CUBE-ROOT GROWTH OF A GERMANIUM CAVITY BELOW A PINHOLE

1. Result and conventions

A silica mask lies flat on germanium. It has one circular pinhole of radius a. An etchant vapour enters through the pinhole and removes germanium, which leaves a hemispherical cavity of radius r centred on the pinhole. At t = 0 the radius is r₀ > a.

Result:

r + 2s r³/(3a²) = R₀ t + C, with C = r₀ + 2s r₀³/(3a²)   (1)

Late times: r → (3a² R₀ t/(2s))^(1/3)   (2)

The arrow in (2) means that the ratio of the two sides tends to 1.

Symbols:
• n₀: number density of etchant outside, held constant. n: number density in the cavity.
• v̄: mean molecular speed, the same inside and outside (one temperature).
• J₀ = n₀v̄/4: molecules striking unit area per unit time outside.
• s: probability that a molecule reacts when it hits germanium, 0 < s ≤ 1, independent of density.
• N: germanium atoms per unit volume of solid. ν: etchant molecules consumed per germanium atom removed.
• R₀: etch rate of germanium exposed to the outside density.

Each hit consumes s molecules on average, and unit volume of solid costs νN molecules. Hence

R₀ = s J₀/(νN)   (3)

Geometry:
• germanium wall: 2πr²
• pinhole: πa²
• underside of the mask: π(r² − a²)
• whole boundary: 3πr²

Premises common to both routes:
• Molecular flow: molecules cross the pinhole without hitting each other.
• Thin pinhole: every molecule that enters the opening passes through.
• The silica neither reacts with the etchant nor holds it.
• Products leave as gas and do not react again.
• The cavity is well mixed. Each route states below what it takes from this.
• Etching is isotropic, so a uniformly exposed hemisphere stays a hemisphere.

2. Route A: density balance and a rate equation

Step 1. One-way flux.
In an isotropic gas the flux onto a surface is n v̄ times the average of cos θ over all directions, counting those that approach the surface:

n v̄ · ½ ∫ cos θ sin θ dθ (from 0 to π/2) = n v̄/4

Step 2. Flow through the pinhole.
Inward: πa² n₀v̄/4. Outward: πa² n v̄/4.
Net inflow: πa² (v̄/4)(n₀ − n).

Step 3. Consumption at the wall.
The wall receives 2πr² · n v̄/4 hits per unit time. A fraction s reacts:
consumption = 2πr² s n v̄/4.

Step 4. Stationary balance.
Set net inflow equal to consumption and cancel πv̄/4:

a²(n₀ − n) = 2s r² n

n/n₀ = a²/(a² + 2s r²) = 1/(1 + 2s r²/a²)   (4)

Step 5. Wall motion.
The reaction rate per unit area is proportional to n, so dr/dt = R₀ n/n₀:

dr/dt = R₀/(1 + 2s r²/a²)   (5)

Step 6. Integration.
Separate the variables:

(1 + 2s r²/a²) dr = R₀ dt

Integrate from r₀ at time 0 to r at time t:

(r − r₀) + 2s(r³ − r₀³)/(3a²) = R₀ t

Moving the r₀ terms to the right gives (1).

Step 7. Explicit radius.
Write τ = R₀t + C and try r = A sinh θ. The identity sinh 3θ = 3 sinh θ + 4 sinh³θ matches the left side of (1) if

2s A²/(3a²) = 4/3, so A = a√(2/s).

Then (1) becomes (A/3) sinh 3θ = τ, and

r = a√(2/s) sinh[ (1/3) arsinh( (3τ/a)√(s/2) ) ]   (6)

Step 8. Late times.
Let z = (3τ/a)√(s/2). For z → ∞, arsinh z − ln(2z) → 0, and sinh y divided by e^y/2 tends to 1 for y → ∞. Therefore

r → (a/2)√(2/s) (2z)^(1/3)

Cube it:

r³ → (a³/8)(2/s)^(3/2) · (6τ/a)(s/2)^(1/2) = 3a²τ/(2s)

C is constant, so τ/(R₀t) → 1. This gives (2).

3. Route B: molecular histories and a count of entrants

This route uses no density inside the cavity and solves no rate equation. It asks how many molecules must enter before the cavity reaches radius r.

Step 1. One hit.
Let each hit on the boundary, the first included, fall on a region with probability proportional to its area, independently of earlier hits. A "hit" on the pinhole is an escape. Per hit:

• reaction: (2πr²/3πr²) s = 2s/3
• escape: πa²/(3πr²) = a²/(3r²)
• flight continues: q = 1 − 2s/3 − a²/(3r²)

Step 2. Probability that an entrant reacts.
The reaction may come at hit 1, 2, 3 and so on. Sum the geometric series:

P = (2s/3)(1 + q + q² + …) = (2s/3)/(1 − q)

P = 2s r²/(a² + 2s r²)   (7)

Step 3. Entrants needed for one thin shell.
Growth from r to r + dr removes volume 2πr² dr and takes νN · 2πr² dr reactions. On average, 1/P molecules enter for each one that reacts. From (7),

1/P = 1 + a²/(2s r²)

so the shell needs

dE = νN · 2πr² [1 + a²/(2s r²)] dr = νN [2πr² + πa²/s] dr

Step 4. Entrants needed in total.
Add the shells from r₀ to r:

E = νN · (2π/3)(r³ − r₀³) + νN · πa²(r − r₀)/s   (8)

The first term counts molecules that react. The second counts molecules that escape.

Step 5. Time.
Molecules enter at the constant rate πa²J₀, so E = πa²J₀t. Divide (8) by πa²νN/s and use (3):

R₀ t = 2s(r³ − r₀³)/(3a²) + (r − r₀)

This is (1).

Step 6. Late times.
Take the ratio of escaped to reacted molecules in (8):

escaped/reacted = 3a²/[2s(r² + r r₀ + r₀²)]   (9)

Each finite r is reached at a finite t, and t increases with r. So r → ∞ as t → ∞, and (9) tends to zero. What remains is

νN · (2π/3) r³ → πa² J₀ t

With J₀/(νN) = R₀/s this is (2). At late times the removed volume is set by the number of molecules that the pinhole admits.

4. What each route assumes

Route A
• Well mixed means one density n throughout the cavity, with isotropic molecular directions.
• The gas balance is stationary: the change of the number of molecules stored in the cavity is left out.
• The etch rate is proportional to n.

Route B
• Well mixed means independent hits, weighted by area.
• The cavity radius is fixed during the stay of one molecule.
• Many molecules react, so the number of entrants is replaced by its mean. For M reactions at fixed P the relative standard deviation of that number is √((1 − P)/M), which is at most 1/√M.
• Molecules still inside the cavity are left out of the count. This is the stored gas that Route A leaves out.

Bound on the stored gas.
Let f = n/n₀ from (4). The stored number is f n₀ · 2πr³/3. Differentiate it with respect to r and divide by the consumption per unit radius, νN · 2πr²:

storage/consumption = (n₀/νN) · f(1 + 2f)/3 ≤ n₀/(νN)

The inequality holds because f ≤ 1. From (3), n₀/(νN) = 4R₀/(s v̄). The stationary balance is therefore consistent when 4R₀/(s v̄) is much less than 1.

Test of the first hit.
A straight path from a thin opening in the mask plane meets the curved wall first, not the mask. Put the first hit on the wall and keep the later hits area-weighted. The reaction probability becomes

P′ = s + (1 − s)P

and with (7)

P′/P = 1 + a²/(2r²)

The change of premise raises the capture by the fraction a²/(2r²), which falls as the cavity grows. P and P′ both tend to 1, so the coefficient in (2) stays the same.

5. Consequences

Crossover.
The density inside is half the outside density when 2s r² = a², that is at

r_h = a/√(2s)

For r much less than r_h, (5) gives dr/dt close to R₀. For r much greater than r_h, it gives dr/dt close to R₀a²/(2s r²), the rate behind the cube root.

Local exponent.
Let u = 2s r²/(3a²). Then τ = r(1 + u) and dτ/dr = 1 + 3u, so

d ln r/d ln τ = (1 + u)/(1 + 3u)

The exponent falls from 1 at small u to 1/3 at large u.

Role of s.
R₀ contains s. Put K = R₀/s = J₀/(νN) and divide (1) by s:

r/s + 2r³/(3a²) = K t + C/s

At fixed outside flux the late law is r³ → 3a²Kt/2. The reaction probability has dropped out. It sets how long the linear term matters.

Distance to the late law.
From (1), without approximation,

r³/[3a²R₀t/(2s)] = 1 − (r − C)/(R₀t)   (10)

When r > C, the radius lies below the cube-root value.

6. Worked example

Model cavity: a = 100 nm, r₀ = 500 nm. Assumed parameters: s = 0.01, R₀ = 2 nm/s, v̄ = 300 m/s. The results belong to this model.

Crossover radius: r_h = 707 nm.
Constant: C = 583 nm.
Bound on storage/consumption: 4R₀/(s v̄) = 2.7 × 10⁻⁹.
First-hit correction at r₀: a²/(2r₀²) = 0.020.

Radius from (6), cube-root value from (2), density ratio from (4):

t = 1000 s: r = 1258 nm; cube root 1442 nm; n/n₀ = 0.240
t = 10000 s: r = 2978 nm; cube root 3107 nm; n/n₀ = 0.0534
t = 100000 s: r = 6626 nm; cube root 6694 nm; n/n₀ = 0.0113

The ratio of radius to cube-root value is 0.872, 0.958 and 0.990 in turn. It approaches 1, as (10) requires. The local exponent at the last time is 0.341.

How does the cavity radius approach the cube-root law? The plot shows the radius from (6) and the cube-root value from (2) against time, with a = 100 nm, r₀ = 500 nm, s = 0.01 and R₀ = 2 nm/s held fixed. The radius starts above the cube-root value, crosses it at r = C = 583 nm, and then approaches it from below.

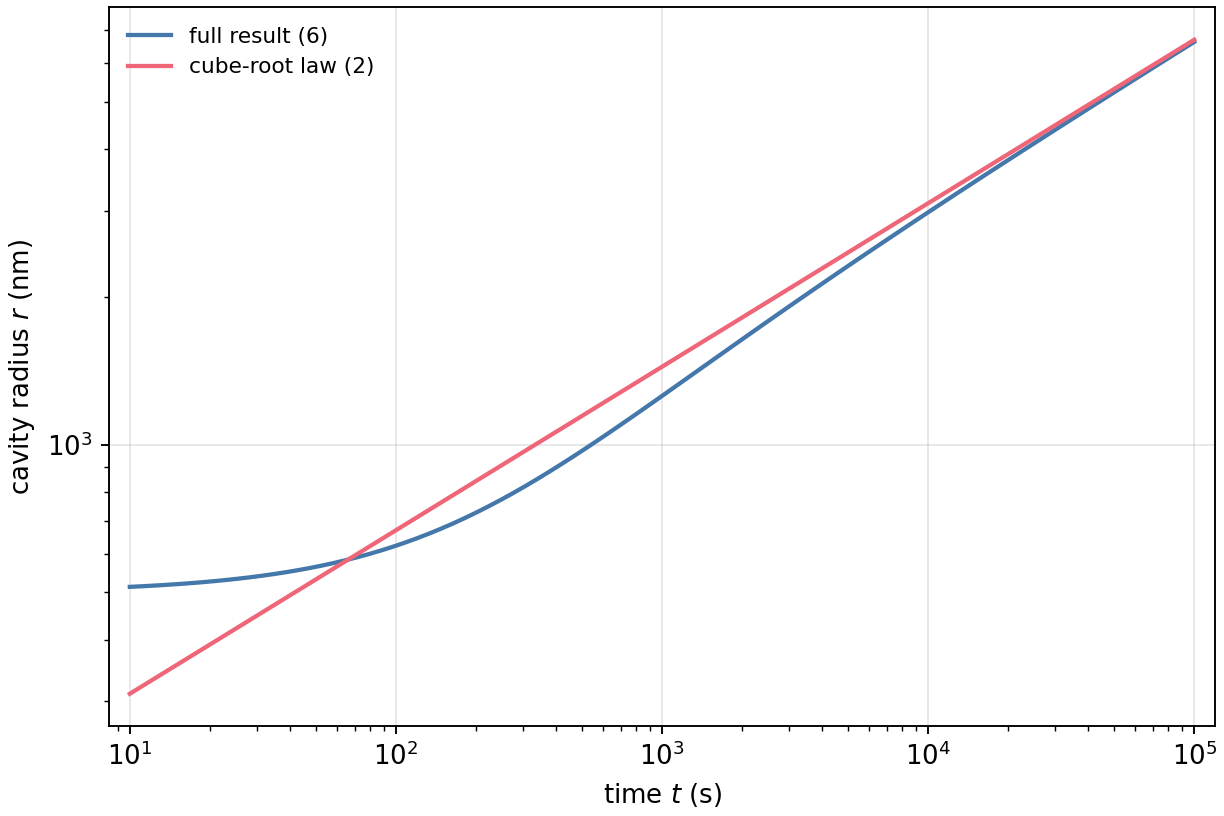

7. Problems with solutions

Problem 1. How long does the model cavity take to reach r = 2000 nm?

Solution. Solve (1) for the time:

t = [(r − r₀) + 2s(r³ − r₀³)/(3a²)]/R₀ = 3375 s

The linear term contributes 750 s. It is the time that open exposure at the rate R₀ would take.

Problem 2. Which pinhole radius gives r = 2000 nm after 10000 s, with r₀, s and R₀ unchanged?

Solution. Solve (1) for a²:

a² = 2s(r³ − r₀³)/{3[R₀t − (r − r₀)]}

The bracket must be positive: the cavity cannot outgrow open exposure. Here a = 53.3 nm.

Problem 3. The mask is now thick, and a molecule that enters the opening from either side passes with probability W. How does the late radius change?

Solution. Both one-way flows through the opening are multiplied by W. The balance becomes

W a²(n₀ − n) = 2s r² n

so a² is replaced by Wa² in (4), (5) and (1). The late radius is multiplied by W^(1/3). For an assumed W = 0.5 the factor is 0.794.

Problem 4. At late times, by what factor must the exposure grow to double the radius? By what factor does the radius grow if the pinhole radius is doubled at fixed time?

Solution. From (2), t ∝ r³ at fixed a, so the time grows by 2³ = 8. At fixed t, r ∝ a^(2/3), so the radius grows by 2^(2/3) = 1.59.